# Smallest DRAM cell capacitance for a 256 ms self-refresh interval: how do I get it, with error bars, from bitline swings?

## Question

I am working on a model one-transistor DRAM cell in low-power self-refresh, with a refresh interval $t_R$ = 256 ms. The supply is $V_{DD}$ = 1.1 V, the bitline is precharged to $V_{DD}/2$, and the sense amplifier is assumed to need a bitline swing of at least $V_{\min}$ = 75 mV. I do not know the cell capacitance $C_s$, the bitline capacitance $C_b$, or the charge $Q_L$ that leaks away between two refreshes.

What I have is six readings, made up for the exercise and rounded to 0.1 mV. For each one a 1 is freshly written, the cell is left alone for a hold time $t$ and is then connected to the bitline. The rise of the bitline voltage is recorded before the amplifier acts. For the last reading a calibration capacitor $C_a$ = (50.0 ± 2.5) fF is attached to the bitline and precharged with it.

| Reading | Hold time (ms) | Calibration capacitor | Swing (mV) |
|---|---|---|---|
| $V_1$ | 0 | absent | 105.3 |
| $V_2$ | 64 | absent | 96.9 |
| $V_3$ | 128 | absent | 86.7 |
| $V_4$ | 192 | absent | 75.3 |
| $V_5$ | 256 | absent | 66.6 |
| $W$ | 0 | attached | 54.3 |

Each reading has a standard error $\sigma$ = 1.0 mV, rounding included. The errors of the six readings and of $C_a$ are independent and have zero mean.

How do I find the smallest $C_s$ that can still be read at the end of the refresh interval, and how do the errors carry through to it? To decide whether my cell is large enough, may I compare $C_s$ with that minimum by adding their error bars in quadrature?

## Answer

The condition on the cell, derived in section 2, is

$$C_s\ \ge\ C_{\min}=\frac{C_bV_{\min}+Q_L}{V_{DD}/2-V_{\min}} .$$

Your hold-time series fixes the ratios of $C_s$, $C_b$ and $Q_L$, and the calibration reading fixes their common scale. The error of that scale enters both $C_s$ and $C_{\min}$, so their error bars may not be added in quadrature.

### 1. Model and conventions

Write $U=V_{DD}/2$. The swing $V$ is the bitline voltage after charge sharing minus $U$. The results hold under these premises:

1. $C_s$ and $C_b$ are independent of voltage. The cell capacitor lies between the storage node and a plate at a fixed potential $V_P$, and $C_b$ lies between the bitline and nodes at fixed potentials.
2. Writing or refreshing a 1 brings the storage node to $V_{DD}$.
3. During the hold a constant current $I_L>0$ removes charge from the storage node, so that $Q_L=I_Lt_R$.
4. The access transistor is a switch that injects no charge and conducts until node and bitline have the same voltage. No charge leaks during the read.
5. A 1 is read correctly when $V\ge V_{\min}$, where $0<V_{\min}<U$.
6. Changing $C_s$ leaves $C_b$ and $I_L$ unchanged.

The supply, the threshold $V_{\min}$ and the hold times are taken as free of error. Every ± denotes one standard error, and every inferred value belongs to this model cell.

### 2. The bound on the cell capacitance

After a hold time $t$ the storage node stands at

$$V_s(t)=2U-\frac{I_Lt}{C_s}.$$

Closing the switch brings node and bitline to the common voltage $U+V$. Their total charge is conserved:

$$C_s(V_s-V_P)+C_bU=C_s(U+V-V_P)+C_b(U+V).$$

The plate potential cancels, leaving $(C_s+C_b)V=C_s(V_s-U)$. Inserting $V_s(t)$ gives

$$V(t)=\frac{C_sU-I_Lt}{C_s+C_b}. \tag{1}$$

The swing falls with $t$, so the hardest read within the interval is the one at $t_R$. The requirement $V(t_R)\ge V_{\min}$ reads $C_sU-Q_L\ge(C_s+C_b)V_{\min}$, or

$$C_s(U-V_{\min})\ge C_bV_{\min}+Q_L .$$

Since $U-V_{\min}$ is positive, dividing by it preserves the inequality:

$$\boxed{\,C_s\ \ge\ C_{\min}=\frac{C_bV_{\min}+Q_L}{U-V_{\min}}\,} \tag{2}$$

Equation (2) is a charge budget. In a read that just succeeds, the node starts at $2U$ and ends at $U+V_{\min}$, so it has given up the charge $C_s(U-V_{\min})$. Of this, $Q_L$ went into the leak and $C_bV_{\min}$ raised the bitline.

For a stored 0, written as zero volts, that gains the charge $Q_L$, the same balance gives the swing $-(C_sU-Q_L)/(C_s+C_b)$. With the same threshold on its magnitude, the bound is again (2).

### 3. What the readings determine

Multiplying $C_s$, $C_b$ and $I_L$ by one common factor leaves (1) unchanged, while it multiplies $C_{\min}$ by that factor. No number of hold-time readings can therefore give $C_{\min}$ in farads. The known capacitor $C_a$ supplies the missing scale.

Let $C_t=C_s+C_b$. Equation (1) is the straight line $V(t)=V_0-\Lambda\,t/t_R$, where $V_0$ is the swing of a freshly written cell and $\Lambda$ is the swing lost in one interval. For the calibration reading, $C_b$ is replaced by $C_b+C_a$ at $t=0$. The three observable voltages are

$$V_0=\frac{C_sU}{C_t},\qquad \Lambda=\frac{Q_L}{C_t},\qquad W=\frac{C_sU}{C_t+C_a}. \tag{3}$$

Dividing the first by the third gives $V_0/W=1+C_a/C_t$. With the abbreviation $G=V_0-W$,

$$C_t=\frac{C_aW}{G}, \tag{4}$$

and the parameters follow from (3):

$$C_s=C_t\frac{V_0}{U},\qquad C_b=C_t\left(1-\frac{V_0}{U}\right),\qquad Q_L=C_t\Lambda . \tag{5}$$

Every set of voltages with $0<W<V_0<U$ and $\Lambda>0$ thus corresponds to one set of positive parameters. Substituting (5) into (2) expresses the minimum through the observables:

$$C_{\min}=C_t\frac{N}{U-V_{\min}},\qquad N=V_{\min}\left(1-\frac{V_0}{U}\right)+\Lambda . \tag{6}$$

### 4. Fit and inferred parameters

Because the correspondence is one to one, a least-squares fit of $(C_s,C_b,Q_L)$ to the six readings is a fit of $(V_0,\Lambda,W)$. The parameter $W$ appears in the sixth reading alone and is set equal to it. The other five readings determine the line.

Measure time from the middle of the interval by $x=t/t_R-1/2$. The five hold times become $x_i=-\tfrac12,-\tfrac14,0,\tfrac14,\tfrac12$, with $\sum x_i=0$ and $\sum x_i^2=\tfrac58$. The line is $V=\bar V-\Lambda x$, and its values at the two ends of the interval are

$$V_0=\bar V+\frac{\Lambda}{2},\qquad V_R=V(t_R)=\bar V-\frac{\Lambda}{2}.$$

Setting the derivatives of $\sum(V_i-\bar V+\Lambda x_i)^2$ with respect to $\bar V$ and $\Lambda$ to zero gives two equations, which decouple because $\sum x_i=0$:

$$\bar V=\frac15\sum_iV_i,\qquad \Lambda=-\frac85\sum_ix_iV_i=\frac25\,(2V_1+V_2-V_4-2V_5). \tag{7}$$

Your readings give $\bar V$ = 86.16 mV and $\Lambda$ = 39.60 mV. Hence $V_0$ = 105.96 mV, $V_R$ = 66.36 mV and $G$ = 51.66 mV, and the conditions for positive parameters are met.

The sum of squared residuals divided by $\sigma^2$ is $\chi^2$ = 2.4. For a straight line fitted to five points with independent errors of variance $\sigma^2$, its expectation is $5-2=3$. The scatter is below that expectation, so the readings give no evidence against the constant current of premise 3.

Equation (4) gives $C_t$ = 52.56 fF, and (5) then gives

- $C_s$ = 10.12 fF,
- $C_b$ = 42.43 fF,
- $Q_L$ = 2.08 fC, which corresponds to $I_L$ = 8.13 fA.

The bitline term of (2) calls for 6.70 fF and the leakage term for another 4.38 fF, so that $C_{\min}$ = 11.08 fF. The fitted cell exceeds the bitline term alone but falls short of the sum: without leakage it would be readable, and after 256 ms it is not.

At the end of the interval the node of the fitted cell stands at 0.894 V, and that of a cell with $C_s=C_{\min}$ would stand at 0.912 V. The larger cell stays within the range of node voltages covered by your series, so premise 3 is not being extended to new voltages.

### 5. How the errors carry through

**From the readings to the line.** Both expressions in (7) are linear in independent readings of variance $\sigma^2$. Therefore

$$\operatorname{var}\bar V=\frac{\sigma^2}{5},\qquad \operatorname{var}\Lambda=\left(\frac85\right)^2\sigma^2\sum_ix_i^2=\frac85\,\sigma^2,$$

$$\operatorname{cov}(\bar V,\Lambda)=-\frac15\cdot\frac85\,\sigma^2\sum_ix_i=0 .$$

The end values have $\operatorname{var}V_0=\operatorname{var}V_R=\sigma^2/5+2\sigma^2/5=3\sigma^2/5$. The intercept $V_0$ is correlated with $\Lambda$, their covariance being $\tfrac12\operatorname{var}\Lambda$. I therefore take $C_a$, $W$, $\bar V$ and $\Lambda$ as the variables, since these four are mutually uncorrelated.

**From the line to the scale.** From here on, errors are propagated to first order, and the standard errors quoted are those of the linearised formulas. Equation (4) gives $\ln C_t=\ln C_a+\ln W-\ln(V_0-W)$. Differentiating, with $1/W+1/G=V_0/(GW)$ and $\delta V_0=\delta\bar V+\delta\Lambda/2$, yields

$$\frac{\delta C_t}{C_t}=\frac{\delta C_a}{C_a}+\frac{V_0}{GW}\,\delta W-\frac{\delta\bar V}{G}-\frac{\delta\Lambda}{2G}. \tag{8}$$

**From the scale to the parameters.** By (5) and (6), each quantity of interest has the form $X=C_t\,f(\bar V,\Lambda)$. Define $p=\partial\ln f/\partial\bar V$ and $q=\partial\ln f/\partial\Lambda$, which take these values:

| $X$ | $f$ | $p$ | $q$ |
|---|---|---|---|
| $C_s$ | $V_0/U$ | $1/V_0$ | $1/(2V_0)$ |
| $C_b$ | $1-V_0/U$ | $-1/(U-V_0)$ | $-1/[2(U-V_0)]$ |
| $Q_L$ | $\Lambda$ | $0$ | $1/\Lambda$ |
| $C_{\min}$ | $N/(U-V_{\min})$ | $-V_{\min}/(UN)$ | $[1-V_{\min}/(2U)]/N$ |

Adding $p\,\delta\bar V+q\,\delta\Lambda$ to (8) gives $\delta X/X$. Let $e_1,\dots,e_4$ be the signed relative changes of $X$ when $C_a$, $W$, $\bar V$ and $\Lambda$ in turn rise by one standard error. With $\sigma_a$ the standard error of $C_a$,

$$e_1=\frac{\sigma_a}{C_a},\qquad e_2=\frac{V_0\,\sigma}{GW},$$

$$e_3=\left(p-\frac1G\right)\frac{\sigma}{\sqrt5},\qquad e_4=\left(q-\frac1{2G}\right)\sqrt{\frac85}\;\sigma . \tag{9}$$

The four variables are uncorrelated, so the cross terms vanish on averaging. For any two such quantities $X$ and $Y$,

$$\left(\frac{\sigma_X}{X}\right)^2=\sum_{k=1}^4e_k(X)^2,\qquad \frac{\operatorname{cov}(X,Y)}{XY}=\sum_{k=1}^4e_k(X)\,e_k(Y). \tag{10}$$

The first two terms are the same for every $X$: $e_1$ = 5.00 % and $e_2$ = 3.78 %. The other two, and the totals, are:

| $X$ | $e_3$ (%) | $e_4$ (%) | $\sigma_X/X$ (%) | Result |
|---|---|---|---|---|
| $C_s$ | -0.44 | -0.63 | 6.31 | (10.12 ± 0.64) fF |
| $C_b$ | -0.97 | -1.37 | 6.49 | (42.4 ± 2.8) fF |
| $Q_L$ | -0.87 | 1.97 | 6.63 | (2.08 ± 0.14) fC |
| $C_{\min}$ | -0.93 | -0.05 | 6.33 | (11.08 ± 0.70) fF |

The shared terms $e_1$ and $e_2$ make up 97.9 % of the variance of $C_{\min}$. Its term $e_4$ is the smallest of the four because two effects oppose each other. A larger $\Lambda$ raises $N$, at the relative rate $q$ = 9.30 per volt. At fixed $\bar V$ it also raises $V_0$ and thereby lowers the inferred $C_t$, at the relative rate $1/(2G)$ = 9.68 per volt.

### 6. Is the cell large enough?

Define the deficit $D=C_{\min}-C_s$, which is positive for a cell that fails. Its value is 0.96 fF. Adding the two error bars in quadrature would give 0.95 fF, and the deficit would then amount to 1.0 times its error.

That addition presupposes zero covariance, whereas (10) gives $C_s$ and $C_{\min}$ the correlation coefficient $\rho$ = 0.993. The variance of their difference is

$$\sigma_D^2=\sigma_{C_s}^2+\sigma_{C_{\min}}^2-2\rho\,\sigma_{C_s}\sigma_{C_{\min}} . \tag{11}$$

The cancellation in (11) can be carried out before any numbers are inserted. Equation (1) at $t_R$ says $C_tV_R=C_sU-Q_L$, so

$$C_t(V_{\min}-V_R)=C_bV_{\min}+Q_L-C_s(U-V_{\min}).$$

By (2) the right side equals $(U-V_{\min})D$. Hence

$$D=C_t\frac{H}{U-V_{\min}},\qquad H=V_{\min}-V_R=V_{\min}-\bar V+\frac{\Lambda}{2}. \tag{12}$$

This is again of the form $C_tf$, now with $p=-1/H$ and $q=1/(2H)$. Equations (9) and (10) give $D$ = (0.96 ± 0.10) fF, in agreement with (11). The deficit is 9.4 standard errors, and quadrature would have overstated its error by a factor of 9.3.

Since $C_t$ is positive, the sign of $D$ is the sign of $H$, which contains neither $C_a$ nor $W$. The verdict on the cell thus rests on the hold-time series alone. That series gives $H$ = (8.64 ± 0.77) mV, with the error $\sigma\sqrt{3/5}$ of $V_R$, so the final swing misses the threshold by 11.2 standard errors.

### 7. Two remedies and their errors

**Enlarge the capacitor.** The factor by which $C_s$ must grow follows from (5) and (6):

$$K=\frac{C_{\min}}{C_s}=\frac{UN}{(U-V_{\min})V_0}.$$

The scale $C_t$ has cancelled. The relative change of a ratio is the difference of the relative changes, so $e_1$ and $e_2$ drop out:

$$\left(\frac{\sigma_K}{K}\right)^2=\left[e_3(C_{\min})-e_3(C_s)\right]^2+\left[e_4(C_{\min})-e_4(C_s)\right]^2 .$$

The result is $K$ = 1.094 ± 0.008. With an allowance of three standard errors, a capacitor specified as a multiple of the present one needs the factor 1.12. A capacitor specified in farads carries the scale error as well, and with the same allowance it needs $C_{\min}+3\sigma_{C_{\min}}$ = 13.2 fF.

**Shorten the interval.** The fitted line reaches $V_{\min}$ at $x=y$, where $y=(\bar V-V_{\min})/\Lambda$. The longest interval that the present cell supports is therefore

$$t_{\max}=t_R\left(\frac12+y\right).$$

From $\delta y=(\delta\bar V-y\,\delta\Lambda)/\Lambda$ and the variances of section 5,

$$\sigma_{t_{\max}}=\frac{t_R\,\sigma}{\Lambda}\sqrt{\frac15+\frac85\,y^2}.$$

This gives $t_{\max}$ = (200 ± 4) ms, which lies inside the range of your hold times. Keeping the present capacitor would require 1.28 times as many refreshes per unit time as the 256 ms interval does.

The swing of the fitted cell follows the five hold-time readings and falls through the threshold $V_{\min}$ = 75 mV at 200 ms, whereas a cell with $C_s=C_{\min}$ starts higher and reaches the threshold only at $t_R$ = 256 ms. Both lines show (1) against the hold time, for $C_s$ = 10.12 fF and 11.08 fF, with $C_b$ = 42.43 fF and $I_L$ = 8.13 fA held fixed.

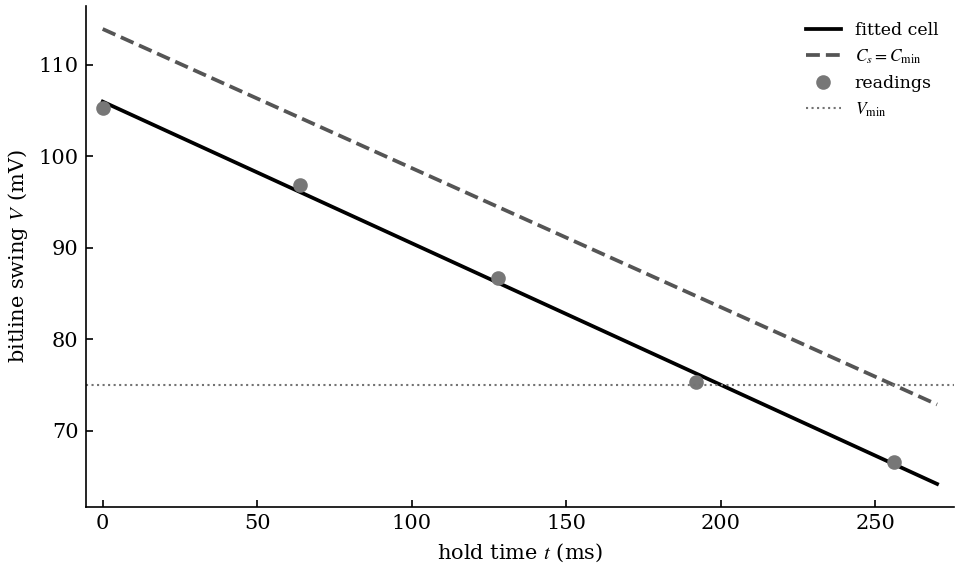

### 8. Would another calibration capacitor fix the scale better?

Put $r=C_a/C_t$. By (3), $W=V_0/(1+r)$ and $G=V_0\,r/(1+r)$. Inserting these into (8), with $\operatorname{var}V_0=3\sigma^2/5$, gives

$$\left(\frac{\sigma_{C_t}}{C_t}\right)^2=\left(\frac{\sigma_a}{C_a}\right)^2+\left(\frac{\sigma}{V_0}\right)^2g(r),\qquad g(r)=\frac{(1+r)^4+\frac35(1+r)^2}{r^2}.$$

The function $g$ diverges as $r\to0$, where the difference $G$ vanishes, and as $r\to\infty$, where $W$ vanishes. Its derivative is

$$g'(r)=\frac{2(1+r)}{r^3}\left[(1+r)^2(r-1)-\frac35\right].$$

The bracket is negative for $r\le1$ and increases without bound for $r>1$. There is consequently a single minimum, at the root $r$ = 1.13.

Your capacitor has $r$ = 0.95, and the readings contribute $(\sigma/V_0)\sqrt{g}$ = 4.06 % to the relative error of the scale. At the optimum they would contribute 4.03 %. At a fixed relative tolerance of $C_a$, changing its size therefore lowers the scale error by less than one part in fifty.

A tighter value of $C_{\min}$ has to come from its two largest terms in (10): $e_1$ falls in proportion to the tolerance of $C_a$, and averaging $n$ independent readings of $W$ divides $e_2$ by $\sqrt n$. With the data as they stand, the 256 ms interval requires **$C_{\min}$ = (11.1 ± 0.7) fF**, which is **(9.4 ± 0.8) % more** than the cell has.